# The optimal Jacobi rotation angle for orbital localisation

Orbital localisation selects, among the equivalent sets of occupied orbitals of a self-consistent-field (SCF) solution, a set that maximises a measure of compactness. A Jacobi method does this by mixing two orbitals at a time. For the Boys, Pipek–Mezey and Edmiston–Ruedenberg measures, the best mixing angle follows in closed form from two numbers.

## Premises

1. The $N$ orbitals $\varphi_1,\dots,\varphi_N$ are real, orthonormal and equally occupied.
2. The system is finite, and the orbitals have finite second moments and Coulomb integrals.
3. One step rotates a pair $s,t$ through an angle $\gamma$ and leaves the other orbitals fixed. The sign convention is

$$
\varphi_s'=\cos\gamma\,\varphi_s+\sin\gamma\,\varphi_t,\qquad
\varphi_t'=-\sin\gamma\,\varphi_s+\cos\gamma\,\varphi_t. \tag{1}
$$

The rotation preserves orthonormality. It also preserves $\varphi_s(\mathbf r)\varphi_s(\mathbf r')+\varphi_t(\mathbf r)\varphi_t(\mathbf r')$, because the cross terms cancel and $\cos^2\gamma+\sin^2\gamma=1$. The one-particle density matrix is therefore unchanged, as is any energy that is a functional of it. We can choose $\gamma$ freely without altering the SCF energy.

## Step 1: Write the three functionals in one form

**Boys.** Define the position matrix elements $\mathbf r_{kl}=\int\varphi_k\,\mathbf r\,\varphi_l\,d^3r$. The aim is to minimise the total spread

$$
\Omega=\sum_k\left(\int r^2\varphi_k^2\,d^3r-|\mathbf r_{kk}|^2\right). \tag{2}
$$

The sum of the first terms is fixed by the density. Minimising $\Omega$ is thus the same as maximising $L=\sum_k|\mathbf r_{kk}|^2$, the sum of the squared centroid positions.

**Pipek–Mezey.** Expand the orbitals in real atom-centred basis functions, with coefficients $C_{\mu k}$ and overlap matrix $S_{\mu\nu}$. The Mulliken population matrix of atom $a$ is

$$
Q^a_{kl}=\frac12\sum_{\mu\in a}\sum_\nu S_{\mu\nu}\left(C_{\mu k}C_{\nu l}+C_{\mu l}C_{\nu k}\right).
$$

The quantity to maximise is $L=\sum_k\sum_a(Q^a_{kk})^2$.

**Edmiston–Ruedenberg.** In atomic units, define

$$
(kl|mn)=\iint\frac{\varphi_k(\mathbf r)\varphi_l(\mathbf r)\,\varphi_m(\mathbf r')\varphi_n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
$$

The quantity to maximise is the total self-repulsion $L=\sum_k(kk|kk)$.

All three have the form

$$
L=\sum_k X_{kk}\cdot X_{kk}, \tag{3}
$$

where $X_{kl}=X_{lk}$ is linear in each of the two orbitals and the dot is a symmetric bilinear product. For Boys, $X_{kl}$ is the vector $\mathbf r_{kl}$ with the ordinary scalar product. For Pipek–Mezey, it is the list of the $Q^a_{kl}$, and the product sums over atoms. For Edmiston–Ruedenberg, it is the function $\varphi_k\varphi_l$, and the product is the Coulomb integral. A derivation based on symmetry and bilinearity therefore covers all three. We write $X^2$ for $X\cdot X$.

## Step 2: Rotate the pair quantities

Inserting (1) and using $X_{st}=X_{ts}$ gives

$$
\begin{aligned}
X_{ss}'&=\cos^2\gamma\,X_{ss}+2\sin\gamma\cos\gamma\,X_{st}+\sin^2\gamma\,X_{tt},\\
X_{tt}'&=\sin^2\gamma\,X_{ss}-2\sin\gamma\cos\gamma\,X_{st}+\cos^2\gamma\,X_{tt},\\
X_{st}'&=(\cos^2\gamma-\sin^2\gamma)\,X_{st}-\sin\gamma\cos\gamma\,(X_{ss}-X_{tt}).
\end{aligned}
$$

Introduce the mean, the half difference and the off-diagonal element:

$$
M=\tfrac12(X_{ss}+X_{tt}),\qquad D=\tfrac12(X_{ss}-X_{tt}),\qquad T=X_{st}.
$$

The double-angle formulas then give $X_{ss}'=M+D'$, $X_{tt}'=M-D'$ and $X_{st}'=T'$, with

$$
D'=D\cos2\gamma+T\sin2\gamma,\qquad T'=T\cos2\gamma-D\sin2\gamma. \tag{4}
$$

The mean stays fixed, while $D$ and $T$ rotate into each other through twice the orbital angle.

## Step 3: Find the change of the functional

Terms of (3) with $k\ne s,t$ do not change. The pair contributes

$$
(M+D')^2+(M-D')^2=2\left(M^2+D'^2\right),
$$

so the change is $\Delta L=2D'^2-2D^2$. Square the first relation of (4) and use $2\cos^2 2\gamma=1+\cos4\gamma$, $2\sin^2 2\gamma=1-\cos4\gamma$ and $2\sin2\gamma\cos2\gamma=\sin4\gamma$:

$$
2D'^2=D^2(1+\cos4\gamma)+T^2(1-\cos4\gamma)+2\,D\cdot T\,\sin4\gamma.
$$

Subtracting $2D^2$ leaves

$$
\boxed{\Delta L(\gamma)=A(1-\cos4\gamma)+B\sin4\gamma} \tag{5}
$$

with

$$
A=T^2-D^2,\qquad B=2\,D\cdot T. \tag{6}
$$

No expansion in $\gamma$ was made, so (5) holds for angles of any size. For Boys, the coefficients are

$$
A=|\mathbf r_{st}|^2-\tfrac14|\mathbf r_{ss}-\mathbf r_{tt}|^2,\qquad
B=\mathbf r_{st}\cdot(\mathbf r_{ss}-\mathbf r_{tt}). \tag{7}
$$

A shift of the origin moves both centroids equally and, by orthogonality, leaves $\mathbf r_{st}$ unchanged. These coefficients are therefore independent of the origin.

For Pipek–Mezey,

$$
A=\sum_a\left[(Q^a_{st})^2-\tfrac14(Q^a_{ss}-Q^a_{tt})^2\right],\qquad
B=\sum_aQ^a_{st}\,(Q^a_{ss}-Q^a_{tt}).
$$

For Edmiston–Ruedenberg,

$$
A=(st|st)-\tfrac14\left[(ss|ss)-2(ss|tt)+(tt|tt)\right],\qquad
B=(ss|st)-(tt|st).
$$

## Step 4: Maximise over the angle

Let $R=\sqrt{A^2+B^2}$. If $R=0$, then $\Delta L$ vanishes at every angle and the pair can be left as it is. If $R>0$, the point $(-A/R,\,B/R)$ lies on the unit circle and defines a phase $\delta$ through $\cos\delta=-A/R$ and $\sin\delta=B/R$. Equation (5) becomes

$$
\Delta L=A+R\left(\cos\delta\cos4\gamma+\sin\delta\sin4\gamma\right)=A+R\cos(4\gamma-\delta). \tag{8}
$$

The cosine is largest when $4\gamma=\delta$ modulo $2\pi$. The optimal angle $\gamma_*$ and the gain $G=\Delta L(\gamma_*)$ therefore satisfy

$$
\boxed{\cos4\gamma_*=-\frac AR,\qquad \sin4\gamma_*=\frac BR,\qquad G=A+R.} \tag{9}
$$

Since $R\ge|A|$, the gain is non-negative. The minimum of (8), $A-R$, lies at $\gamma_*\pm\pi/4$.

The maxima repeat with period $\pi/2$. By (1), adding $\pi/2$ to the angle turns $(\varphi_s',\varphi_t')$ into $(\varphi_t',-\varphi_s')$, which is a relabelling and a sign change. We may thus choose $-\pi/4<\gamma_*\le\pi/4$:

$$
\gamma_*=\frac{\sigma}{4}\arccos\left(-\frac AR\right),\qquad
\sigma=\begin{cases}+1,&B\ge0,\\-1,&B<0.\end{cases} \tag{10}
$$

Both conditions on the angle in (9) are needed. Their ratio, $\tan4\gamma=-B/A$, holds at the minimum as well as at the maximum. The principal value of the arctangent has $\cos4\gamma>0$, so for $A>0$ it selects the minimum.

## Step 5: Obtain a stability test and an iteration

Differentiating (5) at $\gamma=0$ shows what the coefficients mean:

$$
\left.\frac{d\Delta L}{d(4\gamma)}\right|_0=B,\qquad
\left.\frac{d^2\Delta L}{d(4\gamma)^2}\right|_0=A.
$$

A pair with $B=0$ and $A>0$ has zero slope but sits at a minimum. A step proportional to the gradient leaves it there, whereas (10) rotates it by $\pi/4$ and gains $A+R$, with $R=A$. The gain vanishes if and only if $B=0$ and $A\le0$, and we call such a pair stable.

The coefficients of a rotated pair follow by inserting (4) into (6):

$$
A'=A\cos4\gamma-B\sin4\gamma,\qquad B'=A\sin4\gamma+B\cos4\gamma. \tag{11}
$$

At $\gamma_*$ these give $A'=-R$ and $B'=0$, so one step makes the pair stable.

The step also changes the elements that link $s$ and $t$ to any other orbital $k$:

$$
X_{sk}'=\cos\gamma\,X_{sk}+\sin\gamma\,X_{tk},\qquad
X_{tk}'=-\sin\gamma\,X_{sk}+\cos\gamma\,X_{tk}.
$$

Other pairs can lose their stability, so the algorithm sweeps repeatedly over all $N(N-1)/2$ pairs. For each pair it evaluates $A$ and $B$, rotates by (10) and updates the $X_{kl}$.

The functional is a polynomial in the entries of the accumulated orthogonal matrix. Those entries lie between $-1$ and $1$, so $L$ is bounded. As no step lowers $L$, its values converge and the gains tend to zero. A threshold on $G$ serves as a stopping test that bounds both positive curvature and slope, because

$$
A\le\frac{G}{2},\qquad B^2=(R+A)(R-A)\le2RG.
$$

When every pair is stable, $L$ is stationary and is maximal along each single-pair rotation. This is the sense in which the iteration optimises the orbitals.

## Numerical illustration: the lone pairs of H₂O

We apply the Boys functional to a two-orbital model of the water lone pairs, with the bonding orbitals held fixed. Put the oxygen atom at the origin and the molecule in the $yz$ plane, with $z$ along the twofold axis and pointing away from the hydrogen atoms.

The model uses oxygen 2s and 2p Slater functions with a common radial part:

$$
u(r)=\sqrt{\frac{4\zeta^5}{3}}\;r\,e^{-\zeta r},\qquad
\chi_0=\frac{u}{\sqrt{4\pi}},\qquad
\chi_x=\sqrt3\,\frac xr\,\chi_0,\qquad
\chi_z=\sqrt3\,\frac zr\,\chi_0.
$$

The symmetry-adapted lone pairs are an in-plane hybrid with 2s weight $w$ and an out-of-plane p orbital:

$$
\varphi_s=\sqrt w\,\chi_0+\sqrt{1-w}\,\chi_z,\qquad \varphi_t=\chi_x.
$$

We assume an exponent $\zeta$ of 4.2 Å⁻¹ and a weight $w$ of 0.6. All the numbers below belong to this model.

**Matrix elements.** The radial moments are

$$
\langle r^n\rangle=\int_0^\infty u^2r^{n+2}\,dr=\frac{(n+4)!}{4!\,(2\zeta)^n},
$$

so $\langle r\rangle=5/(2\zeta)$ and $\langle r^2\rangle=15/(2\zeta^2)$. The angular averages of $x^2/r^2$ and $z^2/r^2$ are $1/3$, which gives

$$
d\equiv\langle\chi_0|x|\chi_x\rangle=\langle\chi_0|z|\chi_z\rangle=\frac{\langle r\rangle}{\sqrt3}=\frac{5}{2\sqrt3\,\zeta}.
$$

Here $d$ is 0.344 Å. The other position matrix elements among the three functions vanish because their integrands are odd in at least one coordinate. With unit vectors $\mathbf e_x$ and $\mathbf e_z$,

$$
\mathbf r_{ss}=2\sqrt{w(1-w)}\,d\,\mathbf e_z,\qquad
\mathbf r_{tt}=\mathbf 0,\qquad
\mathbf r_{st}=\sqrt w\,d\,\mathbf e_x.
$$

Equation (7) gives

$$
A_0=wd^2-w(1-w)d^2=w^2d^2,\qquad B_0=0.
$$

The symmetry-adapted pair therefore has zero gradient and is the least localised choice. Its optimal angle is $\pi/4$, and its gain is $2w^2d^2$.

**Dependence on the starting guess.** If the pair has already been mixed by an angle $\gamma_0$, equation (11) gives $A=A_0\cos4\gamma_0$ and $B=A_0\sin4\gamma_0$. Equations (9) and (10) yield the following steps.

| Start $\gamma_0$ (degrees) | $A$ (Å²) | $B$ (Å²) | Step $\gamma_*$ (degrees) | Gain $G$ (Å²) |
|---|---|---|---|---|
| 0 | 0.0425 | 0 | 45.0 | 0.0850 |
| 10 | 0.0326 | 0.0273 | 35.0 | 0.0751 |
| 60 | -0.0213 | -0.0368 | -15.0 | 0.0213 |

Each start reaches $\gamma_0+\gamma_*=\pi/4$ in one step. In the second row, where $A>0$, the principal arctangent would instead give -10.0 degrees. That step returns to the symmetry-adapted pair and changes $L$ by $A-R$, which is -0.0099 Å².

Compared as functions of the rotation angle $\gamma$, the three starts give shifted copies of one sinusoid $\Delta L(\gamma)$, plotted from (5) for $w$ = 0.6 and $\zeta$ = 4.2 Å⁻¹. Each curve passes through zero at $\gamma=0$ and peaks at the step and gain listed in the table. For the start at 10 degrees, the vertical lines show that (10) finds the maximum at 35.0 degrees, while the principal arctangent finds the minimum at -10.0 degrees.

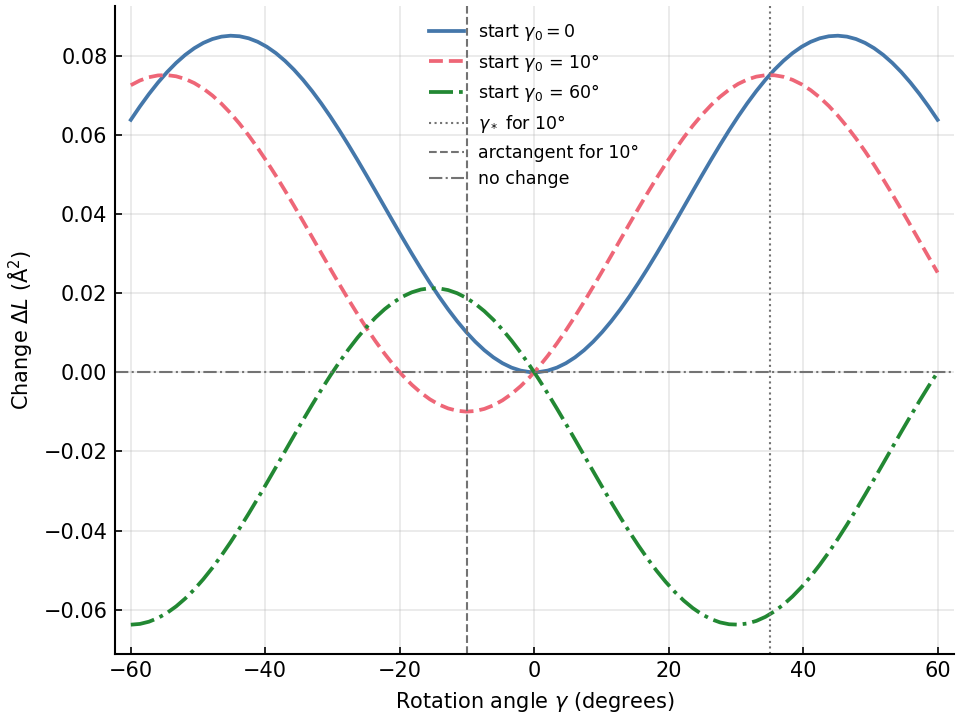

**The localised pair.** Up to signs, the final orbitals are $(\varphi_s\pm\varphi_t)/\sqrt2$. By (4), their centroids are $M\pm T$:

$$
\mathbf r_\pm=\sqrt w\,d\left(\pm\mathbf e_x+\sqrt{1-w}\,\mathbf e_z\right).
$$

They are mirror images on the two sides of the molecular plane. Each lies at a distance $d\sqrt{w(2-w)}$ from the oxygen atom, which is 0.315 Å. The angle $\theta$ between them obeys $\cos\theta=-w/(2-w)$ and equals 115.4 degrees.

By (2), the symmetry-adapted pair has a total spread of $2\langle r^2\rangle-4w(1-w)d^2$, or 0.737 Å². The rotation lowers it by $2w^2d^2$, or 0.085 Å², to 0.652 Å², with the electron density unchanged.